Recovering the phase of a scattering amplitude from unitarity

1. The phase equation

A spinless particle of wave number k > 0 scatters from a rotationally invariant target, and no inelastic channel is open. With the time factor exp(−iωt), an incident plane wave of unit amplitude produces the outgoing wave f exp(ikr)/r. The amplitude f depends on z = cos θ = n₁·n₂, where the unit vectors n₁ and n₂ point along the incoming and outgoing directions. The cross section dσ/dΩ = |f|² fixes the modulus of f. The unknown is its phase.

Write F = kf = G exp(iφ), with G = k|f|. We assume that F is continuous and has no zero for −1 ≤ z ≤ 1, so that φ can be taken continuous. Phases are in radians, and solutions that differ by a multiple of 2π count as the same. A subscript as in F₁₃ means evaluation at z = n₁·n₃, and ⟨…⟩ = (1/4π) ∫ … dΩ₃ is the average over an intermediate direction n₃.

Unitarity of the scattering matrix reads Im F₁₂ = ⟨F₁₃* F₃₂⟩, where the star denotes complex conjugation. The reflection that exchanges n₁ and n₂ turns this average into its conjugate, so the average is real. In terms of modulus and phase,

G₁₂ sin φ₁₂ = R₁₂,  with  R₁₂ = ⟨G₁₃ G₃₂ cos(φ₁₃ − φ₃₂)⟩.  (1)

Expand F = Σ (2l + 1) aₗ Pₗ(z) in Legendre polynomials. The addition theorem gives

R = Σ (2l + 1) |aₗ|² Pₗ(z).  (2)

Equation (1) is therefore equivalent to Im aₗ = |aₗ|², whose solutions are aₗ = exp(iδₗ) sin δₗ with real phase shifts δₗ.

Stop and predict. If φ solves (1), which other phase must solve it too?

The phase π − φ has the same sine and reverses the sign of each phase difference, which leaves the cosine unchanged. We call it the mirror solution. Its amplitude is −F*.

2. The general statement

Define

M = max ⟨G₁₃ G₃₂⟩/G₁₂,  (3)

with the maximum taken over θ. In this section suppose that M < 1, and write M = sin μ with 0 < μ < π/2. For a trial phase φ, compute R as in (1) and form the new phase

Tφ = arcsin(R/G)  (4)

on the principal branch. A fixed point of T solves (1). Let K be the set of measurable phases with 0 ≤ φ ≤ μ at all angles.

Stop and predict. Can T carry a phase of K out of K?

It cannot. Two values of φ differ by at most μ < π/2, so the cosine in (1) lies between 0 and 1. Hence 0 ≤ R/G ≤ sin μ and 0 ≤ Tφ ≤ μ.

Schauder's theorem gives a fixed point for a continuous map of a closed convex set in a Banach space into a compact subset of that set. Use the norm ‖u‖² = ½ ∫ |u|² dz over −1 ≤ z ≤ 1, in which K is closed and convex. All trial phases share the value N = ‖G‖² = Σ (2l + 1)|aₗ|², so |aₗ|² ≤ N/(2l + 1). The terms of (2) with l > L then have the squared norm

Σ (2l + 1)|aₗ|⁴ ≤ N²/(2L + 3).

The functions R are bounded and their tails vanish uniformly as L grows, so they lie in a compact set. The Cauchy–Schwarz inequality makes R continuous as a function of φ. Division by G, which has a positive minimum, and the arcsine on [0, sin μ] preserve both properties. A fixed point therefore exists. It is continuous in z, because |Pₗ| ≤ 1 makes (2) converge uniformly.

Stop and predict. Two phases in K differ by at most d at every angle. By how much can their images under T differ?

Follow the operations in order. The phase differences inside the cosine differ by at most 2d. On [−μ, μ] the slope of the cosine is at most sin μ in magnitude. Averaging with the weight G₁₃G₃₂/G₁₂ contributes at most another factor sin μ, by (3). The slope of the arcsine is at most 1/cos μ. The images thus differ by at most qd, where

q = 2 sin μ tan μ.  (5)

The condition q < 1 means 4 sin⁴μ + sin²μ − 1 < 0, that is,

sin μ < √[(√17 − 1)/8] = 0.6248.  (6)

Under (6), Banach's contraction theorem gives a single fixed point in K. Iteration reaches it from any start in K, and after n steps the largest error over angles is at most qⁿ times the initial one.

Could a continuous solution lie outside K? Equation (1) gives |sin φ| ≤ sin μ, so such a solution stays in [−μ, μ] or is the mirror of one that does. Since q = √2 at μ = π/4, condition (6) implies μ < π/4. Phase differences within [−μ, μ] are then below π/2, so R > 0 and the solution lies in K.

This proves the Newton–Martin result under the premises of section 1. A solution exists if sin μ < 1. If also sin μ tan μ < 1/2, the iteration contracts and the solution is unique up to its mirror.

3. One mode: the isotropic cross section

Let dσ/dΩ be independent of angle, so that G equals a constant g > 0.

Stop and predict. What is M, and can a phase exist when g > 1?

Equation (3) gives M = g²/g = g. In the forward direction n₁ = n₂, so φ₁₃ = φ₃₂ and the cosine in (1) equals 1. This forces sin φ = g at θ = 0, and no phase exists for g > 1.

For g ≤ 1 the constant phase

φ = δ = arcsin g

solves (1). The amplitude F = exp(iδ) sin δ is a pure s wave, and for g < 1 the angle μ is its phase shift δ. The isotropic data thus show that the 1 in the existence condition cannot be replaced by a larger number.

Any constant trial phase has vanishing phase differences, so T sends it to δ in one step. To follow an error through several steps, a model needs at least two phase values.

4. Two directions, solved in closed form

Replace the sphere by two directions, right and left, and let ⟨…⟩ be half the sum over both. The amplitude has a forward value F₊ and a backward value F₋. The 2 × 2 scattering matrix S has the transmission amplitude 1 + iF₊ on its diagonal and the reflection amplitude iF₋ off it. Its eigenvalues are 1 + i(F₊ + F₋) for the even wave and 1 + i(F₊ − F₋) for the odd wave.

Isotropic data mean F₊ = g exp(iφ₊) and F₋ = g exp(iφ₋). The matrix S†S − 1 then has the diagonal entries 2g(g − sin φ₊) and the off-diagonal entries 2g[g cos(φ₊ − φ₋) − sin φ₋]. Unitarity requires

sin φ₊ = g,  sin φ₋ = g cos(φ₊ − φ₋).  (7)

These are the two cases of (1) with the two-point average. Again M = g. The estimate (5) holds unchanged, since it rests on (3) and on the positive weights of the average.

Stop and predict. How many solutions does (7) have for g < 1, and how many for g = 1?

Up to the mirror, the first equation gives φ₊ = δ. Put φ₋ = δ − ε. Expanding sin(δ − ε) reduces the second equation to

cos δ sin ε = 0.

For g < 1 there are two possibilities. The choice ε = 0 lies in K and gives the eigenvalues exp(2iδ) for the even wave and 1 for the odd wave: this is the model's s wave. The choice ε = π exchanges the eigenvalues and lies outside K. With their mirrors these make four solutions. The argument that excluded solutions outside K used continuity in angle, which two separate directions do not impose.

For g = 1 we have cos δ = 0, and every ε is a solution. The transmission amplitude vanishes, and unitarity leaves the reflection phase free.

Now iterate for g < 1. One application of T sets φ₊ = δ, where it stays. The error εₙ = δ − φ₋ of the backward phase then obeys

εₙ₊₁ = h(εₙ),  h(ε) = δ − arcsin(g cos ε).  (8)

Stop and predict. Does this iteration stop converging when g passes the bound (6)?

It does not. Differentiation gives

h′(ε) = g sin ε/√(1 − g² cos²ε).

For 0 ≤ ε ≤ π the square root is at least sin ε, so 0 ≤ h′ ≤ g. The root is also at least cos δ, and sin ε ≤ ε, so h′ ≤ ε tan δ. Integrating both bounds from h(0) = 0 gives

0 ≤ h(ε) ≤ gε,  h(ε) ≤ ½ ε² tan δ.  (9)

The first bound proves convergence for every g < 1. The second shows that the convergence is quadratic, and ½ ε² tan δ is also the leading Taylor term of h. The general estimate allowed the cosine a slope of sin μ, whereas at the s-wave solution the phase difference and that slope both vanish.

5. Numbers

Take k = 2 nm⁻¹ and two isotropic cross sections: dσ/dΩ = 0.09 nm² in case A and 0.2 nm² in case B.

Stop and predict. Compute g = k√(dσ/dΩ) in each case. Which one satisfies (6)?

Case A has g = 0.600, δ = 0.644 and q = 0.900, so it satisfies (6). Its reconstructed s-wave amplitude is f = (0.240 + 0.180 i) nm. The total cross section 4π|f|² = 1.13 nm² equals the value (4π/k) Im f required by the optical theorem, the forward case of (1).

Case B has g = 0.894, δ = 1.11 and q = 3.58. The general statement guarantees a solution here but does not guarantee convergence.

Start both cases from φ₊ = δ and φ₋ = 0, so that ε₀ = δ. Equation (8) gives the following errors, with the general bound qⁿε₀ added for case A.

n = 0:  A 0.644,  bound 0.644,  B 1.11
n = 1:  A 0.143,  bound 0.579,  B 0.696
n = 2:  A 0.00762,  bound 0.521,  B 0.350
n = 3:  A 2.18 × 10⁻⁵,  bound 0.469,  B 0.110
n = 4:  A 1.78 × 10⁻¹⁰,  bound 0.422,  B 0.0119

In case A the ratio ε₄/ε₃² is 0.375, matching ½ tan δ = 0.375. The general bound needs 209 steps to guarantee the accuracy that the model reaches in four.

6. Back to the sphere

Keep G = g < 1, and let a trial phase vary over the sphere within δ − E ≤ φ ≤ δ, where 0 ≤ E ≤ π.

Stop and predict. Can the error of Tφ exceed the two-direction error h(E)?

It cannot. Each phase difference is at most E in magnitude, so the average cosine lies between cos E and 1. Therefore

δ − h(E) ≤ Tφ ≤ δ.  (10)

Every phase in K satisfies the premise with E = δ. By induction, the errors εₙ listed above bound the error on the whole sphere for any start in K.

The bound (10) is attained. Take φ = δ for z ≥ 0 and φ = δ − E for z < 0. The values φ₁₃ and φ₃₂ differ when n₃ lies in one of the hemispheres centred on n₁ and n₂ but not in the other. That region consists of two lunes of area 2θ each, a fraction θ/π of the sphere. Hence

sin(Tφ) = g [1 − (θ/π)(1 − cos E)].

At θ = π this gives Tφ = δ − h(E), the first step of the two-direction model. In case A with E = δ, the new phase is 0.644 at θ = 0, 0.570 at θ = π/2 and 0.501 at θ = π.

Stop and predict. Can a continuous phase that varies with angle produce the same isotropic cross section?

A continuous solution has |sin φ| ≤ g, so up to the mirror it stays in [−δ, δ] and is a fixed point of T. Put E = δ − min φ, which is at most 2δ < π. Equations (10) and (9) give E ≤ h(E) ≤ gE, and g < 1 forces E = 0. The s wave and its mirror are thus the sole continuous solutions.

7. The model against the general statement

For g < 0.6248, the general statement gives existence, uniqueness up to the mirror, and an error bound qⁿε₀. The isotropic case adds the quadratic bound in (9).

From that value up to, but not including, g = 1, the general statement gives existence. On the sphere the isotropic case still has a unique continuous solution up to the mirror, and the iteration converges from any start in K. Condition (6) is therefore sufficient for these properties but not necessary.

The errors ε₁, ε₂ and ε₃, computed from (8) with the start ε₀ = δ and plotted against g, pass smoothly through g = 0.6248. There the general bound q³ε₀ on the third error rises above the initial error and ceases to guarantee any gain. Each step still reduces the actual error, though the curves crowd together as g approaches 1.

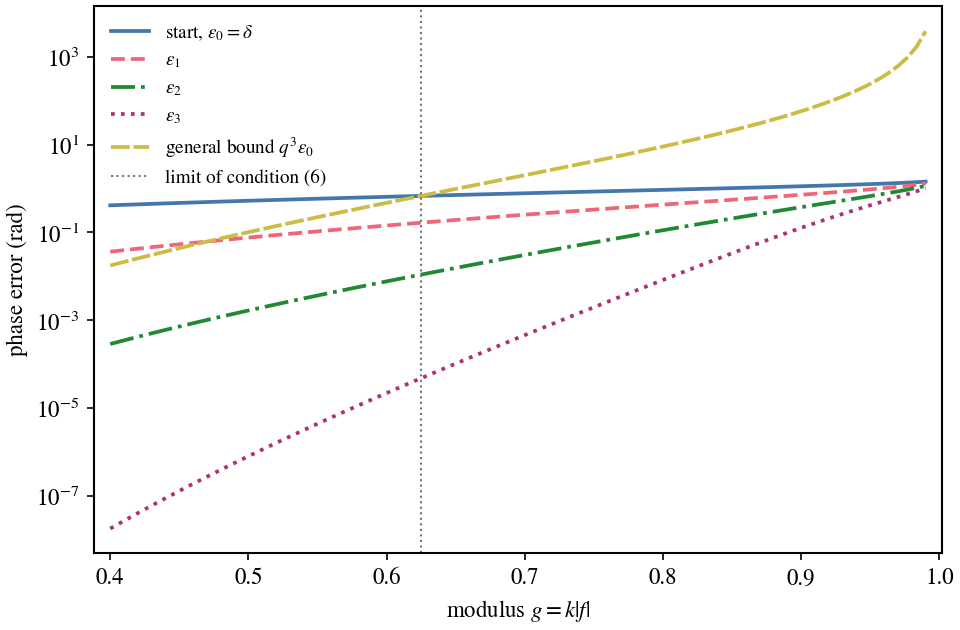

At g = 1 the s wave with δ = π/2 solves the phase equation, and the two-direction model has a continuum of solutions. For g > 1 neither the sphere nor the two-direction model admits a phase.